# Two small contact holes under partial coherence: comments in the margin

**Beside "two holes are imaged at separation $d$".** *Which lengths, and which premises?*

All lengths are at wafer scale: mask coordinates are divided by the reduction ratio and the image inversion is removed. Directions are measured by the transverse part of the unit propagation vector, also at wafer scale. The premises are:

- The light is scalar and monochromatic, with vacuum wavelength $\lambda$.
- The pupil is a uniformly transmitting disc $|\mathbf p|\le \mathrm{NA}$, without aberration or defocus.
- The source is a uniform disc $|\mathbf s|\le\sigma\,\mathrm{NA}$ with $\sigma>0$. Different source points are mutually incoherent, and each sends one plane wave onto the mask.
- The mask is thin. Its transmission is 1 in two circular holes of radius $a$ and 0 elsewhere, whatever the direction of incidence.
- The hole centres are $\boldsymbol\rho_1$ and $\boldsymbol\rho_2$, with $\mathbf d=\boldsymbol\rho_1-\boldsymbol\rho_2$ and $d=|\mathbf d|>0$. The limit $a\to0$ is taken after the hole area $A=\pi a^2$ has been factored out of the amplitude.

A reduction ratio $M$ does not alter the phases below. On the mask itself the separation is $Md$ and the transverse direction is $\mathbf s/M$, so their product is unchanged.

**Beside "the holes act as points".** *Why may the hole size be dropped, even for tilted illumination?*

Source point $\mathbf s$ gives the mask the amplitude $e^{2\pi i\mathbf s\cdot\boldsymbol\rho/\lambda}$. The pupil passes the directions $\mathbf p$, so the image amplitude is

$$U_{\mathbf s}(\mathbf r)=\frac1{\lambda^2}\int_{|\mathbf p|\le \mathrm{NA}}e^{2\pi i\mathbf p\cdot\mathbf r/\lambda}\left[\sum_{j=1}^{2}\int_{\text{hole }j}e^{2\pi i(\mathbf s-\mathbf p)\cdot\boldsymbol\rho/\lambda}\,d^2\rho\right]d^2p .$$

Put $\boldsymbol\rho=\boldsymbol\rho_j+\boldsymbol\eta$ and $\mathbf q=\mathbf s-\mathbf p$. The integral over hole $j$ becomes $A\,e^{2\pi i\mathbf q\cdot\boldsymbol\rho_j/\lambda}\,g(q)$, where $g(q)$ is the mean of $\cos(2\pi\mathbf q\cdot\boldsymbol\eta/\lambda)$ over the hole. The sine part cancels between $\boldsymbol\eta$ and $-\boldsymbol\eta$.

Since $0\le1-\cos x\le x^2/2$, and since the mean square of one Cartesian component over a disc of radius $a$ is $a^2/4$,

$$0\le 1-g(q)\le\frac12\left(\frac{2\pi q}{\lambda}\right)^2\frac{a^2}{4}=\frac{\pi^2a^2q^2}{2\lambda^2},\qquad q\le(1+\sigma)\mathrm{NA}.$$

The bound holds for every source point and every pupil point together. Hence $g\to1$ uniformly as $a\to0$, and each hole fills the pupil evenly however the illumination is tilted. The tilt survives as one phase per hole; it does not move the hole's image:

$$\frac{U_{\mathbf s}(\mathbf r)}{A}\to\sum_{j=1}^{2}e^{2\pi i\mathbf s\cdot\boldsymbol\rho_j/\lambda}\,H(\mathbf r-\boldsymbol\rho_j),\qquad H(\mathbf r)=\frac1{\lambda^2}\int_{|\mathbf p|\le \mathrm{NA}}e^{2\pi i\mathbf p\cdot\mathbf r/\lambda}\,d^2p .$$

**Beside "$h$ is the Airy amplitude".** *One integral serves twice.*

Let $\mathbf q$ now run over a disc of radius $R$, and let $\mathbf k$ be a fixed vector of length $k$. In polar coordinates with $|\mathbf q|=Rt$, the angular integral gives $2\pi J_0(kRt)$. With $\frac{d}{dx}[xJ_1(x)]=xJ_0(x)$,

$$\frac1{\pi R^2}\int_{|\mathbf q|\le R}e^{i\mathbf k\cdot\mathbf q}\,d^2q=\int_0^1 2t\,J_0(kRt)\,dt=\frac{2J_1(kR)}{kR}.$$

At $kR=0$ the value is 1, the mean of the constant 1.

Apply this to the pupil, with $R=\mathrm{NA}$ and $k=2\pi r/\lambda$:

$$H(\mathbf r)=\frac{\pi \mathrm{NA}^2}{\lambda^2}\,h(r),\qquad h(r)=\frac{2J_1(v)}{v},\qquad v=\frac{2\pi \mathrm{NA}\,r}{\lambda}.$$

So $h$ is real and $h(0)=1$. It can be negative, which matters for the sign of the interference. Write $h_j=h(|\mathbf r-\boldsymbol\rho_j|)$.

**Beside "add the intensities of the source points".** *Where does the degree of coherence enter?*

Choose the unit of intensity as the peak of one isolated hole under the same source. For a single source point the intensity in this unit is

$$\left|e^{2\pi i\mathbf s\cdot\boldsymbol\rho_1/\lambda}h_1+e^{2\pi i\mathbf s\cdot\boldsymbol\rho_2/\lambda}h_2\right|^2=h_1^2+h_2^2+2h_1h_2\cos\frac{2\pi\mathbf s\cdot\mathbf d}{\lambda}.$$

Mutually incoherent source points add in intensity, so this expression is averaged over the source disc. The factors $h_1$ and $h_2$ do not depend on $\mathbf s$; the cosine alone is averaged. The disc integral, now with $R=\sigma \mathrm{NA}$ and $k=2\pi d/\lambda$, gives

$$\boxed{I(\mathbf r)=h_1^2+h_2^2+2\mu(d)\,h_1h_2,\qquad \mu(d)=\frac{2J_1(u)}{u},\qquad u=\frac{2\pi\sigma \mathrm{NA}\,d}{\lambda}.}$$

The quantity $\mu(d)$ is the degree of coherence of the illumination between the two hole centres. It is real because the source contains $-\mathbf s$ whenever it contains $\mathbf s$, with equal weight.

**Beside "$\mu$ measures the interference".** *The sign of the cross term needs a second factor.*

The cross term is $2\mu h_1h_2$, so a positive $\mu$ does not by itself mean a brighter image. Two points on the line through the holes show this.

At the midpoint $h_1=h_2=h(d/2)$, hence

$$I_{\text{mid}}=2\,[1+\mu(d)]\,h(d/2)^2 .$$

Here $h_1h_2$ is a square, and a positive $\mu$ cannot lower the intensity.

At a hole centre one amplitude is 1 and the other is $h(d)$, hence

$$I_{\text{hole}}=1+h(d)^2+2\mu(d)\,h(d).$$

If $h(d)<0$, a positive $\mu$ lowers the intensity there.

**Beside "for $\mu(d)=0$ the holes image as incoherent objects".** *In what sense?*

Two point objects without any mutual phase relation give $I_{\text{inc}}=h_1^2+h_2^2$. Therefore

$$I-I_{\text{inc}}=2\mu(d)\,h_1h_2 .$$

If $\mu(d)=0$, the two images agree at every point. Conversely, suppose they agree at every point. The zeros of $h_1$ and of $h_2$ lie on two countable families of circles, which cannot cover the plane. At a point off these circles $h_1h_2\neq0$, so $\mu(d)=0$. The condition is thus necessary and sufficient, and it reads

$$d_n=\frac{j_{1,n}\,\lambda}{2\pi\sigma \mathrm{NA}},\qquad J_1(j_{1,n})=0,\quad n=1,2,\dots,$$

where $j_{1,n}$ are the positive zeros and $j_{1,1}=$ 3.8317.

Three points complete the statement.

1. *The holes still interfere for a single source point.* Its cross term is $2h1h2\cos(2\pi\mathbf s\cdot\mathbf d/\lambda)$ with $h1=h_1$ and $h2=h_2$. The sum over the source cancels it.
2. *The condition belongs to a pair.* For several holes the same average gives $I=\sum_{j,k}\mu(|\boldsymbol\rho_j-\boldsymbol\rho_k|)\,h_jh_k$. Three holes in a row with spacing $d_1$ have $\mu=0$ between neighbours, but $\mu(2d_1)=$ 0.0453 between the outer two. The row does not image as three incoherent points.
3. *The equality belongs to the limit $a\to0$.* In holes of finite radius the distances between a point of one and a point of the other spread around $d$, and $\mu$ does not vanish throughout that spread. The argument above then no longer removes the cross term.

**Beside the worked case.** *i-line, two holes, one small source.*

Take $\lambda=$ 365 nm, $\mathrm{NA}=$ 0.6, $\sigma=$ 0.3 and $d=$ 500 nm, in the limit of small holes. The arguments of the two Airy functions are

$$\frac{2\pi \mathrm{NA}\,d}{\lambda}\quad\text{and}\quad u=\sigma\,\frac{2\pi \mathrm{NA}\,d}{\lambda},$$

with values 5.16 and 1.55. They give $h(d)=$ −0.132, $h(d/2)=$ 0.368 and $\mu(d)=$ 0.729. The intensities, in units of the isolated peak, are:

| Point | Partially coherent | Incoherent pair |
|---|---|---|
| Midpoint | 0.469 | 0.272 |
| Hole centre | 0.825 | 1.02 |
| Midpoint / hole centre | 0.569 | 0.267 |

The coherence raises the midpoint and, because $h(d)$ is negative, lowers the hole centres. Both changes raise the ratio in the last row.

Around the midpoint the partially coherent image lies above that of the incoherent pair, while at both hole centres it lies below. The curves give the intensity along the line through the holes, with $\lambda=$ 365 nm, $\mathrm{NA}=$ 0.6 and $d=$ 500 nm held fixed, and $\sigma=$ 0.3 for the partially coherent image.

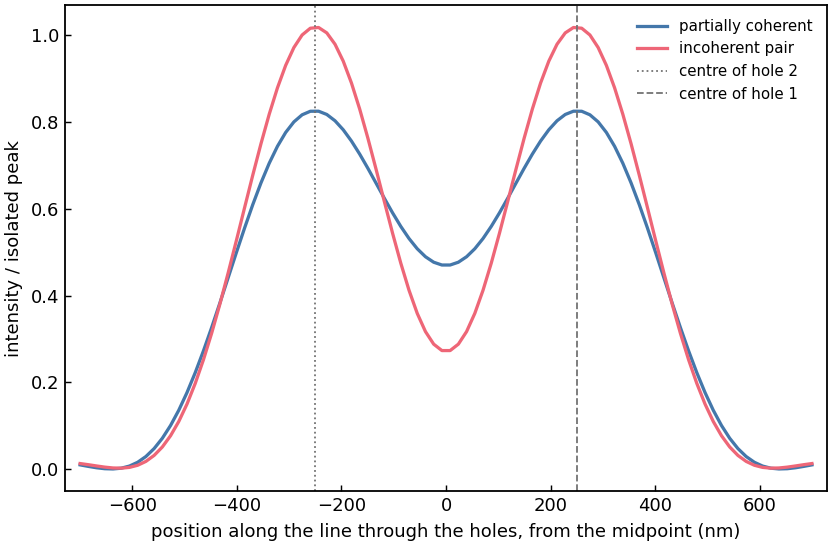

With this source the first separation of incoherent imaging is $d_1=$ 1240 nm, larger than the separation of the holes. If the separation is kept and the source is enlarged instead, the first zero of $\mu$ is reached at

$$\sigma_1=\frac{j_{1,1}\,\lambda}{2\pi \mathrm{NA}\,d},$$

which is 0.742. At that setting the middle column of the table becomes equal to the right-hand one.